\section{The result and its conventions}

An electric field along a spin Hall film drives electrons of opposite spin towards opposite surfaces. If neither surface lets spin through, the two spin populations separate until spin flips and diffusion back across the film together balance the drive. The resulting spin splitting is
\begin{equation}
\mu_s(z)=2e\theta E\lambda\,\frac{\sinh(z/\lambda)}{\cosh\!\left(t/2\lambda\right)},
\qquad -\frac t2\le z\le \frac t2 ,
\label{eq:result}
\end{equation}
and its value at the upper surface is
\begin{equation}
\mu_s(t/2)=2e\theta E\lambda\,\tanh\!\left(\frac{t}{2\lambda}\right).
\label{eq:surface}
\end{equation}
Here $t$ is the film thickness, $\lambda$ the spin diffusion length, $\theta$ the spin Hall angle and $E$ the field. The following conventions fix the factors of two and the signs.

\begin{itemize}
\item The field points along $+x$, the film normal is $z$, and $z=0$ lies at mid-film. Spin is measured along $y$. The film is uniform along $x$ and $y$.
\item The elementary charge $e$ is positive, so an electron carries charge $-e$.
\item $\mu_\uparrow$ and $\mu_\downarrow$ are the electrochemical potentials of the two spin populations, expressed as energies. The spin splitting is their full difference, $\mu_s=\mu_\uparrow-\mu_\downarrow$.
\item $\sigma$ is the total conductivity. Each spin channel contributes $\sigma/2$.
\item The spin current density $j_s=j_\uparrow-j_\downarrow$ is the difference between the charge current densities of the two channels along $z$. It has the unit of an electric current density.
\item The spin Hall drive contributes $-\theta\sigma E$ to $j_s$. For $\theta E>0$ it therefore moves up electrons towards $+z$ and down electrons towards $-z$.
\end{itemize}

The minus sign in the last item comes from the negative charge of the electron. Exchanging the labels up and down reverses both $\theta$ and $\mu_s$, so Eq.~(\ref{eq:result}) keeps its form.

\section{Route 1: transport equation and boundary conditions}

This route treats the film as two parallel conductors, one per spin, that exchange electrons through spin flips.

\subsection*{Step 1: current in each channel}

A gradient of electrochemical potential drives a current by Ohm's law. With the spin Hall drive added, the charge current densities along $z$ are
\begin{equation}
j_\uparrow=\frac{\sigma}{2e}\frac{d\mu_\uparrow}{dz}-\frac{\theta\sigma E}{2},
\qquad
j_\downarrow=\frac{\sigma}{2e}\frac{d\mu_\downarrow}{dz}+\frac{\theta\sigma E}{2}.
\label{eq:channels}
\end{equation}
The gradient term is positive because electrons flow down the gradient of $\mu$ while their charge is negative. Adding the two currents gives the charge current across the film, and the Hall terms cancel:
\begin{equation}
j_\uparrow+j_\downarrow=\frac{\sigma}{2e}\frac{d}{dz}\left(\mu_\uparrow+\mu_\downarrow\right)=0 .
\end{equation}
It is zero because charge cannot leave through the surfaces and does not build up in the steady state. The mean potential $(\mu_\uparrow+\mu_\downarrow)/2$ is therefore constant across the thickness. The two populations lie at $+\mu_s/2$ and $-\mu_s/2$ from this mean.

Subtracting the two currents gives the spin current:
\begin{equation}
j_s=\frac{\sigma}{2e}\frac{d\mu_s}{dz}-\theta\sigma E .
\label{eq:js}
\end{equation}

\subsection*{Step 2: balance of spin in a thin slice}

Let the net number of up electrons that flip to down, per volume and time, be $\Gamma\mu_s$. This is the linear response to an imbalance, and it vanishes when the two populations are in equilibrium. The number flux of up electrons is $-j_\uparrow/e$. In the steady state, more up electrons must enter a slice than leave it by the number that flip there:
\begin{equation}
\frac{d}{dz}\left(-\frac{j_\uparrow}{e}\right)=-\Gamma\mu_s,
\qquad
\frac{d}{dz}\left(-\frac{j_\downarrow}{e}\right)=+\Gamma\mu_s .
\end{equation}
Their difference is
\begin{equation}
\frac{dj_s}{dz}=2e\Gamma\mu_s .
\label{eq:balance}
\end{equation}
The Hall term in Eq.~(\ref{eq:js}) does not depend on $z$, so it drops out of the derivative. Inserting Eq.~(\ref{eq:js}) into Eq.~(\ref{eq:balance}) gives
\begin{equation}
\frac{d^2\mu_s}{dz^2}=\frac{\mu_s}{\lambda^2},
\qquad
\lambda^2=\frac{\sigma}{4e^2\Gamma}.
\label{eq:ode}
\end{equation}
The field has disappeared from the equation for the interior. It returns through the surfaces.

\subsection*{Step 3: closed surfaces}

No spin flow through the surfaces means $j_s(\pm t/2)=0$. By Eq.~(\ref{eq:js}), the slope of the splitting is then fixed at both surfaces:
\begin{equation}
\left.\frac{d\mu_s}{dz}\right|_{z=\pm t/2}=2e\theta E .
\label{eq:bc}
\end{equation}
The slope has the same sign at both surfaces, because the Hall drive has the same direction throughout the film.

\subsection*{Step 4: solution}

The general solution of Eq.~(\ref{eq:ode}) is
\begin{equation}
\mu_s(z)=A\sinh(z/\lambda)+B\cosh(z/\lambda).
\end{equation}
The two conditions in Eq.~(\ref{eq:bc}) become
\begin{equation}
\frac{A}{\lambda}\cosh\frac{t}{2\lambda}\pm\frac{B}{\lambda}\sinh\frac{t}{2\lambda}=2e\theta E .
\end{equation}
Subtracting the condition with the lower sign from that with the upper sign gives $B\sinh(t/2\lambda)=0$. Since $t>0$, it follows that $B=0$. Either condition then gives
\begin{equation}
A=\frac{2e\theta E\lambda}{\cosh(t/2\lambda)} ,
\end{equation}
which is Eq.~(\ref{eq:result}). Setting $z=t/2$ gives Eq.~(\ref{eq:surface}).

\subsection*{Step 5: check by counting spins}

Putting the solution back into Eq.~(\ref{eq:js}) gives the spin current inside the film:
\begin{equation}
j_s(z)=-\theta\sigma E\left[1-\frac{\cosh(z/\lambda)}{\cosh(t/2\lambda)}\right].
\label{eq:profile}
\end{equation}
It vanishes at both surfaces and has its largest magnitude at mid-film. The spin that crosses mid-film must be lost by flips in the upper half. With $\Gamma=\sigma/(4e^2\lambda^2)$, that loss per area and time is
\begin{equation}
\int_0^{t/2}2\Gamma\mu_s\,dz
=\frac{\theta\sigma E}{e}\left[1-\frac{1}{\cosh(t/2\lambda)}\right],
\end{equation}
which equals the incoming flux $-j_s(0)/e$. The steady state thus contains a continuing flow of spin, fed by the field and consumed by spin flips.

\section{Route 2: random walks and mirror sources}

This route writes down no differential equation for $\mu_s$. It follows spins that the Hall drive delivers to the surfaces, adds up where they are found later, and converts the resulting density into a splitting.

\subsection*{Step 1: where the drive creates an imbalance}

Let $n_s=n_\uparrow-n_\downarrow$ be the difference between the electron densities. The Hall drive carries a number flux of spin
\begin{equation}
J_H=\frac{\theta\sigma E}{e}
\end{equation}
towards $+z$. In an interior slice, as much of this flux enters as leaves, so the drive creates no imbalance there. At $z=+t/2$ the flux arrives but cannot continue. The surface therefore acts as a source of $n_s$ with strength $J_H$ per area and time. At $z=-t/2$ the flux leaves and is not replaced, which makes that surface a source of strength $-J_H$.

Half of each source consists of added electrons of one spin, and half of removed electrons of the other. The total electron density stays unchanged.

\subsection*{Step 2: one spin in unbounded material}

After delivery, a spin performs an unbiased random walk with diffusion coefficient $D$. After a time $s$, its displacement $\zeta$ along $z$ has a Gaussian distribution of variance $2Ds$. The imbalance it carries has meanwhile decayed by the factor $e^{-s/\tau}$, where $\tau$ is the spin relaxation time. A steady source of unit strength, switched on long ago, therefore maintains the density
\begin{equation}
K(\zeta)=\int_0^\infty \frac{e^{-s/\tau}\,e^{-\zeta^2/4Ds}}{\sqrt{4\pi Ds}}\,ds .
\label{eq:K}
\end{equation}
Set $\lambda=\sqrt{D\tau}$, $s=\tau u^2$ and $b=|\zeta|/2\lambda$. Then
\begin{equation}
K(\zeta)=\frac{1}{\sqrt{\pi}}\sqrt{\frac{\tau}{D}}\;I(b),
\qquad
I(b)=\int_0^\infty e^{-u^2-b^2/u^2}\,du .
\end{equation}
To find $I(b)$ for $b>0$, differentiate with respect to $b$ and then substitute $v=b/u$:
\begin{equation}
\frac{dI}{db}=-2\int_0^\infty\frac{b}{u^2}\,e^{-u^2-b^2/u^2}\,du
=-2\int_0^\infty e^{-v^2-b^2/v^2}\,dv=-2I .
\end{equation}
Since $I(0)=\sqrt{\pi}/2$, the integral is $I(b)=(\sqrt{\pi}/2)\,e^{-2b}$. With $\sqrt{\tau/D}=\lambda/D$, this gives
\begin{equation}
K(\zeta)=\frac{\lambda}{2D}\,e^{-|\zeta|/\lambda}.
\label{eq:Kresult}
\end{equation}
The length $\lambda$ is thus the decay length of the spin cloud around a steady planar source.

\subsection*{Step 3: reflecting surfaces}

A walk between two reflecting surfaces can be obtained from an unbounded walk by folding the $z$ axis like a strip of paper, with creases at $z=\pm t/2$ and at every further distance $t$. The density at a point $z$ of the film is the sum of the unbounded densities at all points that fold onto $z$. These points are
\begin{equation}
z+2mt \quad\text{and}\quad t-z+2mt,\qquad m=0,\pm1,\pm2,\dots
\end{equation}
For a source at $t/2$, their distances from the source are $|z-t/2+2mt|$ and $|t/2-z+2mt|$. As $m$ runs over all integers, the two sets contain the same distances, so each distance occurs twice. Folding thus has the same effect as a row of sources of doubled strength at $t/2+2mt$ in unbounded material.

The same argument replaces the negative source at $-t/2$ by doubled negative sources at $-t/2+2mt$. Together the two rows form one alternating row:
\begin{equation}
\text{position } \frac t2+kt,\qquad \text{strength } 2(-1)^kJ_H,\qquad k=0,\pm1,\pm2,\dots
\end{equation}

\subsection*{Step 4: adding the row}

With Eq.~(\ref{eq:Kresult}), the imbalance in the film is
\begin{equation}
n_s(z)=\frac{J_H\lambda}{D}\sum_{k=-\infty}^{\infty}(-1)^k e^{-|z-t/2-kt|/\lambda}.
\label{eq:sum}
\end{equation}
Sources with $k=m\ge0$ lie at or above the upper surface, at the distance $t/2+mt-z$. Sources with $k=-1-m$ lie at or below the lower surface, at the distance $t/2+mt+z$, and have the opposite sign. Pairing them for each $m$ leaves a geometric series:
\begin{equation}
\sum_k(\dots)=\left(e^{z/\lambda}-e^{-z/\lambda}\right)e^{-t/2\lambda}\sum_{m=0}^{\infty}\left(-e^{-t/\lambda}\right)^m
=\frac{2\sinh(z/\lambda)\,e^{-t/2\lambda}}{1+e^{-t/\lambda}} .
\end{equation}
Multiplying numerator and denominator by $e^{t/2\lambda}$ turns the denominator into $2\cosh(t/2\lambda)$. Hence
\begin{equation}
n_s(z)=\frac{J_H\lambda}{D}\,\frac{\sinh(z/\lambda)}{\cosh(t/2\lambda)} .
\label{eq:ns}
\end{equation}
The hyperbolic cosine is the combined effect of repeated reflections. Keeping the nearest pair alone, $m=0$, would make the result too large by the relative amount $e^{-t/\lambda}$.

\subsection*{Step 5: from density to splitting}

Let $N$ be the change of total electron density per unit change of chemical potential. Each spin contributes $N/2$. The electrostatic potential is common to both spins and cancels from their difference, so
\begin{equation}
n_s=\frac N2\,\mu_s .
\end{equation}
The Einstein relation for a conductor near equilibrium is $\sigma=e^2ND$. With $J_H=\theta\sigma E/e$, the prefactor becomes
\begin{equation}
\frac{2}{N}\,\frac{J_H\lambda}{D}
=\frac{2\theta\sigma E\lambda}{eND}
=2e\theta E\lambda ,
\end{equation}
and Eq.~(\ref{eq:ns}) turns into Eq.~(\ref{eq:result}). Both $N$ and $D$ have cancelled, apart from the $D$ contained in $\lambda$.

\section{What each route assumes}

\textbf{Both routes} assume a steady state, a response linear in $E$, and values of $\sigma$, $\theta$, $\lambda$ and $E$ that do not vary across the thickness. The two spin channels conduct equally well. The surfaces pass neither charge nor spin, and they flip no spins.

\textbf{Route 1} assumes that each spin population has a local electrochemical potential, that its current obeys Eq.~(\ref{eq:channels}), and that the flip rate is proportional to the local splitting. It needs neither a density of states nor a diffusion coefficient. Its material parameters are $\sigma$, $\theta$ and $\Gamma$.

\textbf{Route 2} assumes a random walk with many small, independent steps over the distances $\lambda$ and $t$, so that the Gaussian distribution applies. It also assumes a single relaxation time $\tau$, reflection at the surfaces, and independent spreading of the delivered spins, so that their contributions add. The conversion to a splitting needs the Einstein relation and an equal $N/2$ for each spin.

The two descriptions of relaxation can be matched. In Route 1 the imbalance decays at the rate $2\Gamma\mu_s$, and in Route 2 at the rate $n_s/\tau=N\mu_s/2\tau$. Equating them gives $\Gamma=N/4\tau$. Equation~(\ref{eq:ode}) then yields
\begin{equation}
\lambda^2=\frac{\sigma}{4e^2\Gamma}=\frac{e^2ND\,\tau}{e^2N}=D\tau ,
\end{equation}
so both routes use the same length.

\section{Using the result for a 10 nm film}

Consider a model heavy-metal line of thickness 10 nm in a field of 0.2 mV/nm. Its spin diffusion length of 2 nm and its spin Hall angle of 0.2 are assumed, so the numbers below belong to the model.

The scale of the splitting is $2e\theta E\lambda=$ 0.160 meV. The ratio $t/2\lambda$ is 2.50, and Eq.~(\ref{eq:surface}) gives 0.158 meV at the upper surface. The lower surface has the opposite value. The profile in the upper half is:

\begin{center}
\begin{tabular}{cc}
$z$ (nm) & $\mu_s$ (meV)\\ \hline
1 & 0.0136\\
2 & 0.0307\\
4 & 0.0946\\
5 & 0.158
\end{tabular}
\end{center}

Two limits show how thickness acts at fixed $E$, $\theta$ and $\lambda$. For $t\ll\lambda$, $\tanh(t/2\lambda)\to t/2\lambda$ and the surface value tends to $e\theta Et$, which does not contain $\lambda$. For $t\gg\lambda$ it tends to $2e\theta E\lambda$, which does not contain $t$.

The plot below shows the surface value against thickness, together with the smaller of the two limits, for $E=$ 0.2 mV/nm, $\theta=$ 0.2 and $\lambda=$ 2 nm. The limits meet at $t=2\lambda=$ 4 nm, where the full result lies furthest below them, at a fraction 0.76 of their common value.

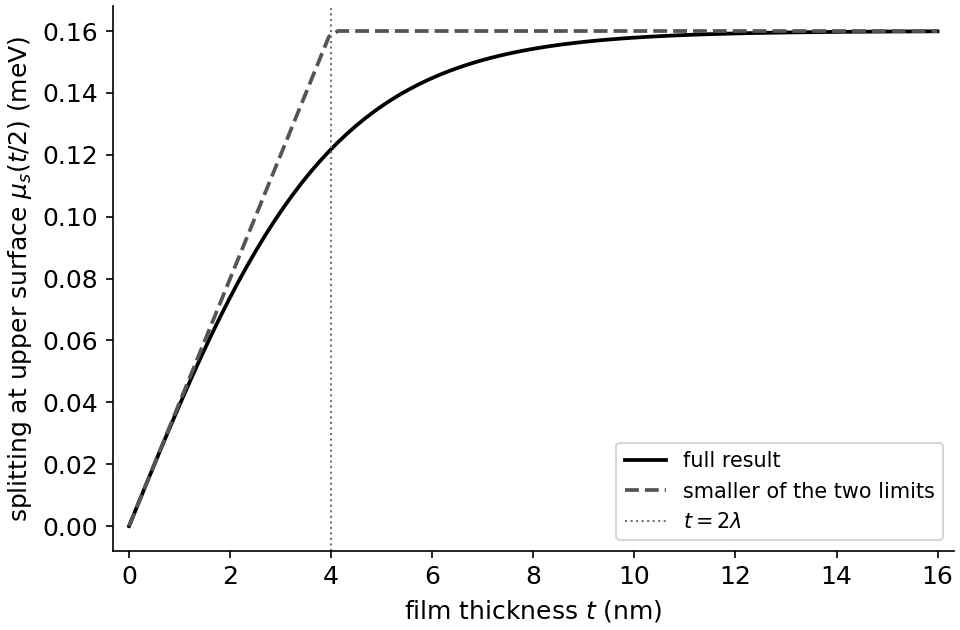

To reach a fraction $f$ of the thick-film value, Eq.~(\ref{eq:surface}) requires
\begin{equation}
t_f=2\lambda\,\operatorname{artanh} f .
\end{equation}
For $f=$ 0.9, the model needs 5.89 nm. The 10 nm line exceeds this thickness and reaches the fraction 0.987.